# Early failures of a chip with redundant vias

Take a chip that is stored at a fixed temperature with no current in its wiring. A via counts as failed once a stress-driven void has severed it. Each connection between two metal levels has $m$ vias in parallel, and the chip has $N$ such connections. The goal is the distribution of the chip's failure time when $N$ is large.

Each **Predict** asks for the next step. Cover the lines below it, write down an answer, then compare.

## 1. Premises and conventions

1. All vias have the same distribution of failure times. The probability that a given via has failed by time $t$ is $F(t)$, with $F(0)=0$.
2. At early times $F$ follows a power law with exponent $b>0$ and time scale $\tau>0$:
$$\frac{F(t)}{(t/\tau)^b}\to 1\qquad\text{as } t\to 0^+ .$$
3. The failure times of all $mN$ vias are independent. In particular, the loss of one via does not change the failure probability of its neighbour.
4. A connection opens when the last of its $m$ vias fails. The integer $m\ge 1$ is the same for all connections and stays fixed as $N$ grows.
5. The chip fails when its first connection opens. This time is called $T_N$.

A Weibull law with shape $k$ and characteristic life $\theta$ means here
$$P(T>t)=\exp\!\left[-\left(\frac{t}{\theta}\right)^{k}\right],\qquad t\ge 0 .$$
At $t=\theta$ the surviving fraction is $e^{-1}$, whatever the value of $k$.

Premise 2 fixes $F$ near $t=0$ and leaves its later course open. The derivation will show why this is enough.

## 2. One connection

**Predict.** A connection has $m$ independent vias and opens when all have failed. What is the probability that it is open by time $t$? What power of $t$ governs its early failures?

The connection is open by time $t$ exactly when each of its $m$ vias has failed by then. Independence turns the probability of this joint event into a product of $m$ equal factors:
$$G(t)=F(t)^m .$$
To find its early form, divide by the expected power:
$$\frac{G(t)}{(t/\tau)^{mb}}=\left[\frac{F(t)}{(t/\tau)^b}\right]^m\to 1\qquad\text{as } t\to0^+ .$$
The bracket tends to 1 by premise 2, and $m$ is fixed, so its $m$th power also tends to 1. Early connection failures therefore follow a power law with exponent $mb$ and the same time scale $\tau$.

Redundancy has multiplied the exponent by $m$. For $t<\tau$ the number $t/\tau$ is below 1, so the larger exponent makes the power $(t/\tau)^{mb}$ smaller than $(t/\tau)^b$ when $m>1$.

## 3. The whole chip

**Predict.** The vias within a connection gave a product of failure probabilities. Which probabilities must be multiplied for the connections of a chip?

The chip survives beyond $t$ when every connection is still closed at $t$. One connection is closed with probability $1-G(t)$. Different connections contain different vias, so premise 3 makes their opening times independent, and the survival probabilities multiply:
$$S_N(t)=P(T_N>t)=\left[1-F(t)^m\right]^N .$$

This formula holds for every $N$ and follows from premises 1, 3, 4 and 5. The two logical operations appear in it separately. The exponent $m$ acts on a failure probability, because a connection needs all its vias to fail. The exponent $N$ acts on a survival probability, because a chip needs all its connections to survive.

## 4. The time scale on which chips fail

At a fixed time with $0<F(t)<1$, the survival probability $S_N(t)$ tends to zero as $N\to\infty$. A useful limit needs a time that shrinks as $N$ grows.

**Predict.** The expected number of open connections at time $t$ is $N F(t)^m$. Replace $F$ by its early power law and find the time at which this number equals 1.

The condition is
$$N\left(\frac{t}{\tau}\right)^{mb}=1 .$$
Divide by $N$ and take the positive root of order $mb$:
$$t_N=\tau\,N^{-1/(mb)} .$$

Now measure time in units of $t_N$ by writing $t=t_N x$ with $x\ge0$ fixed. The power law at this time becomes
$$\left(\frac{t_Nx}{\tau}\right)^{mb}=\left(N^{-1/(mb)}x\right)^{mb}=\frac{x^{mb}}{N} .$$

For $x>0$ define the correction factor
$$r_N=\frac{F(t_Nx)}{(t_Nx/\tau)^b} .$$
Since $t_N\to0$ as $N\to\infty$, the argument $t_Nx$ also tends to zero, and premise 2 gives $r_N\to1$. Write $p_N=F(t_Nx)^m$ for the probability that one connection is open. Then
$$p_N=\frac{x^{mb}}{N}\,r_N^m,\qquad N p_N=x^{mb}r_N^m\to x^{mb} .$$

This is the reason why the early law suffices: for each fixed $x$, the time at which $F$ is needed moves towards zero as the chip grows.

## 5. The limit of the survival probability

**Predict.** The survival probability is $(1-p_N)^N$, where $p_N\to0$ and $Np_N\to x^{mb}$. What is its limit, and which inequality could prove it?

Start from $\ln y\le y-1$ for $y>0$. The choice $y=1-p$ with $0\le p<1$ gives
$$\ln(1-p)\le -p .$$
The choice $y=1/(1-p)$ gives
$$-\ln(1-p)\le\frac{1}{1-p}-1=\frac{p}{1-p} .$$
Together these are
$$p\le-\ln(1-p)\le\frac{p}{1-p} .$$

Set $p=p_N$, which is below 1 for large enough $N$, and multiply by $N$:
$$Np_N\le-\ln S_N(t_Nx)\le\frac{Np_N}{1-p_N} .$$
The left side tends to $x^{mb}$. On the right, the numerator has the same limit and the denominator tends to 1. The quantity in the middle is squeezed between them, so
$$-\ln S_N(t_Nx)\to x^{mb} .$$
The exponential function is continuous, and therefore
$$\boxed{\;P\!\left(\frac{T_N}{t_N}>x\right)\to\exp\!\left(-x^{mb}\right),\qquad t_N=\tau N^{-1/(mb)}\;}$$
For $x=0$ both sides equal 1, because $F(0)=0$.

## 6. Reading off shape and characteristic life

**Predict.** Put $x=t/t_N$ back into the limiting law and compare it with the Weibull convention of section 1. What are $k$ and $\theta$?

The large-$N$ approximation to the survival probability is
$$S_N(t)\simeq\exp\!\left[-\left(\frac{t}{\tau N^{-1/(mb)}}\right)^{mb}\right]=\exp\!\left[-N\left(\frac{t}{\tau}\right)^{mb}\right] .$$
Comparison gives
$$k=mb,\qquad \theta=\tau N^{-1/(mb)} .$$

The same result appears as a straight line after two logarithms:
$$\ln\left[-\ln S_N(t)\right]\simeq mb\,\ln\frac{t}{\tau}+\ln N .$$
The slope against $\ln t$ is $mb$. A change in $N$ shifts the line vertically and leaves the slope alone.

**Predict.** By what factor does the characteristic life change when the number of connections doubles?

Replace $N$ by $2N$ in $\theta$. The new life is the old one times $2^{-1/(mb)}$. A larger $m$ brings this factor closer to 1, so redundancy weakens the dependence of life on chip size.

## 7. How close a finite chip comes to the limit

A bound at finite $N$ needs more than premise 2, because the early law says nothing about how fast $r_N$ tends to 1. Add the premise that each via itself obeys a Weibull law:
$$F(t)=1-e^{-v},\qquad v=\left(\frac{t}{\tau}\right)^b .$$
This satisfies premise 2, since $(1-e^{-v})/v\to1$ as $v\to0$. The scale $\tau$ is now also the characteristic life of a single via.

**Predict.** For which $m$ is the chip's law a Weibull law at every $N$, with no limit needed?

For $m=1$ the formula of section 3 gives
$$S_N=(1-F)^N=e^{-Nv}=\exp\!\left[-N(t/\tau)^b\right],$$
a Weibull law at every $N$. For $m\ge2$ the term $F^m$ breaks this simplification, and a bound is needed.

For $v\ge0$ the inequalities $v-v^2/2\le1-e^{-v}\le v$ hold. To see the upper one, integrate $e^{-s}\le1$ from 0 to $v$. To see the lower one, integrate $e^{-s}\ge1-s$ over the same interval.

Let $u=N(t/\tau)^{mb}=Nv^m$, so that the limiting law is $e^{-u}$. Take $0\le u<N$, which means $v<1$. Bernoulli's inequality $(1-a)^m\ge1-ma$, valid for $0\le a\le1$ and integer $m\ge1$, gives with $a=v/2$
$$v^m\left(1-\frac{mv}{2}\right)\le F^m\le v^m .$$

Insert this into the bounds on the logarithm from section 5. The lower bound uses $-\ln(1-p)\ge p$. The upper bound uses $p/(1-p)$, which increases with $p$. With $v=(u/N)^{1/m}$,
$$u\left[1-\frac m2\left(\frac uN\right)^{1/m}\right]\le-\ln S_N\le\frac{u}{1-u/N} .$$

For $u\le1$ and $N>1$, the exponent $-\ln S_N$ thus lies below $u$ by a relative amount of at most
$$\delta=\frac m2N^{-1/m},$$
and above $u$ by a relative amount of at most $1/(N-1)$. The lower margin has the power $N^{-1/m}$, which falls more slowly with $N$ when $m$ is larger.

## 8. A second route to the scale

The exponent of $N$ can be checked through the mean life. For this section replace the Weibull via by one that follows the power law up to certain failure: $F(t)=(t/\tau)^b$ for $0\le t\le\tau$, and $F=1$ afterwards. Put $k=mb$.

**Predict.** The mean of a non-negative failure time is the integral of its survival probability. Which substitution turns that integral into a beta function?

With $z=t/\tau$ the mean is
$$\langle T_N\rangle=\tau\int_0^1(1-z^k)^N\,dz .$$
Substitute $y=z^k$, so $dz=\frac1k\,y^{1/k-1}dy$:
$$\langle T_N\rangle=\frac{\tau}{k}\int_0^1y^{1/k-1}(1-y)^N\,dy
=\frac{\tau}{k}\,\frac{\Gamma(1/k)\,\Gamma(N+1)}{\Gamma(N+1+1/k)} .$$
Since $\frac1k\Gamma(1/k)=\Gamma(1+1/k)$,
$$\langle T_N\rangle=\tau\,\Gamma\!\left(1+\frac1k\right)\frac{\Gamma(N+1)}{\Gamma(N+1+1/k)} .$$
Stirling's formula gives $N^{1/k}\,\Gamma(N+1)/\Gamma(N+1+1/k)\to1$ as $N\to\infty$. Hence
$$\frac{\langle T_N\rangle}{\tau N^{-1/k}}\to\Gamma\!\left(1+\frac1k\right) .$$

The mean of a Weibull law is $\theta\int_0^\infty e^{-x^k}dx=\theta\,\Gamma(1+1/k)$. The two agree for $\theta=\tau N^{-1/(mb)}$, the scale found in section 4.

## 9. What redundancy gains

Compare two chips with the same $N$, $b$ and $\tau$. One has a single via per connection, the other has $m$. The ratio of their characteristic lives is
$$\frac{\theta_m}{\theta_1}=\frac{N^{-1/(mb)}}{N^{-1/b}}=N^{(m-1)/(mb)} .$$

**Predict.** Is the gain larger or smaller at the time when a small fraction $q$ of chips has failed?

Set the Weibull survival probability equal to $1-q$ and define $\lambda=-\ln(1-q)$. Then $N(t_q/\tau)^{mb}=\lambda$, which gives
$$t_q=\tau\left(\frac{\lambda}{N}\right)^{1/(mb)} .$$
The gain at this failed fraction is
$$\frac{t_{q,m}}{t_{q,1}}=\left(\frac N\lambda\right)^{(m-1)/(mb)} .$$
For $q<1-e^{-1}$ we have $\lambda<1$, so with $m>1$ this gain exceeds the gain in characteristic life. Redundancy raises the scale and also steepens the distribution, and both delay the earliest chip failures.

**Predict.** How many individual vias are expected to have failed by $t=\theta_m$?

At that time $(t/\tau)^b=N^{-1/m}$. The expected number of failed vias is $mNF(\theta_m)$, and premise 2 gives
$$\frac{mNF(\theta_m)}{mN^{1-1/m}}\to1 .$$
For $m\ge2$ this number grows without limit as $N$ grows, while the expected number of open connections tends to 1. Most failed vias then belong to connections that still conduct, since the expected number of vias in open connections tends to $m$.

## 10. Illustration: double vias

Consider a model chip with $N=$ 10⁸ connections, $m=2$ vias in each and early exponent $b=3$. Its vias obey the Weibull law of section 7 with an assumed characteristic life $\tau=$ 10¹⁰ s. The early-failure criterion is a failed chip fraction $q=$ 0.001.

**Predict.** Find the chip's Weibull shape and the power of $N$ in its characteristic life before reading the values.

The shape is $mb=6$, and the characteristic life is
$$\theta_2=\tau N^{-1/6} .$$
The factor $N^{-1/6}$ equals 0.0464, so $\theta_2$ is 4.64 × 10⁸ s. For single vias the shape is 3 and the factor is $N^{-1/3}$. The formulas of sections 6 and 9 give:

| Quantity | Single via | Double via |
|---|---|---|
| Weibull shape | 3 | 6 |
| Characteristic life in s | 2.15 × 10⁷ | 4.64 × 10⁸ |
| Time to failed fraction $q$ in s | 2.15 × 10⁶ | 1.47 × 10⁸ |

The second via multiplies the characteristic life by 21.5. It multiplies the time to the failed fraction $q$ by 68.1, the larger gain predicted in section 9.

The plot below shows the time $t_q$ from the large-$N$ formula of section 9 against the failed fraction $q$, which is now varied, with $N=$ 10⁸, $b=3$ and $\tau=$ 10¹⁰ s held fixed. The vertical distance between the curves is the gain from the second via on a logarithmic scale, and it widens towards small failed fractions. The curve for double vias is also the flatter one, because its larger Weibull shape confines the chip failures to a narrower range of times on this scale.

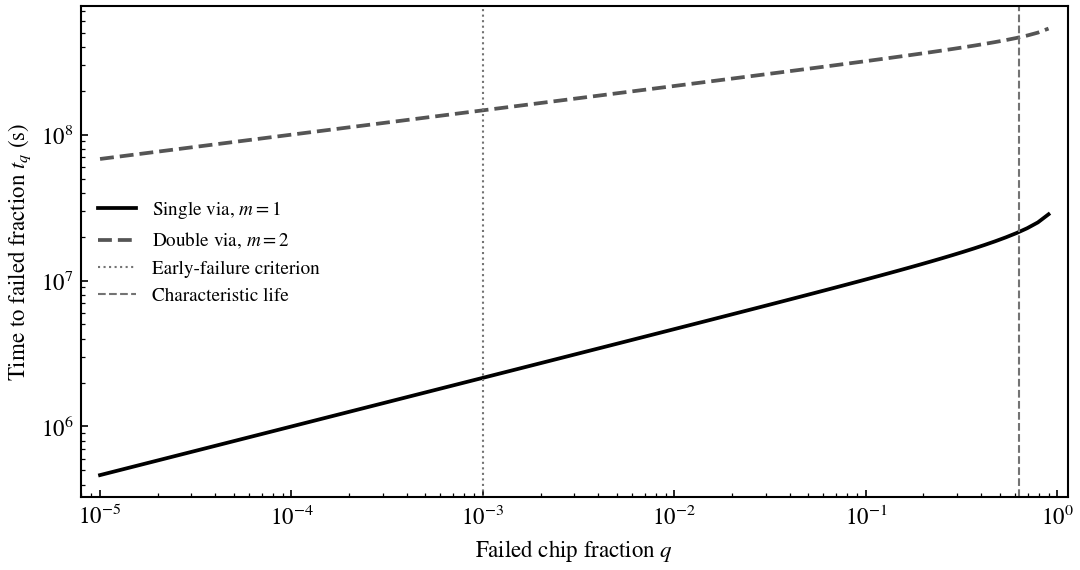

The finite-$N$ bounds apply with $\delta=$ 1.00 × 10⁻⁴ and $1/(N-1)=$ 1.00 × 10⁻⁸. As a direct check, solve the survival formula of section 3 without the large-$N$ limit:
$$\left[1-\left(1-e^{-(t/\tau)^3}\right)^2\right]^N=e^{-1} .$$
The numerical root is $t/\tau=$ 0.0464167, and the Weibull formula gives $N^{-1/6}=$ 0.0464159.

By the time $\theta_2$, the expected number of failed vias is 2.00 × 10⁴, while the expected number of open connections is 1.00. The model chip with double vias therefore has characteristic life **4.64 × 10⁸ s** and Weibull shape **6**.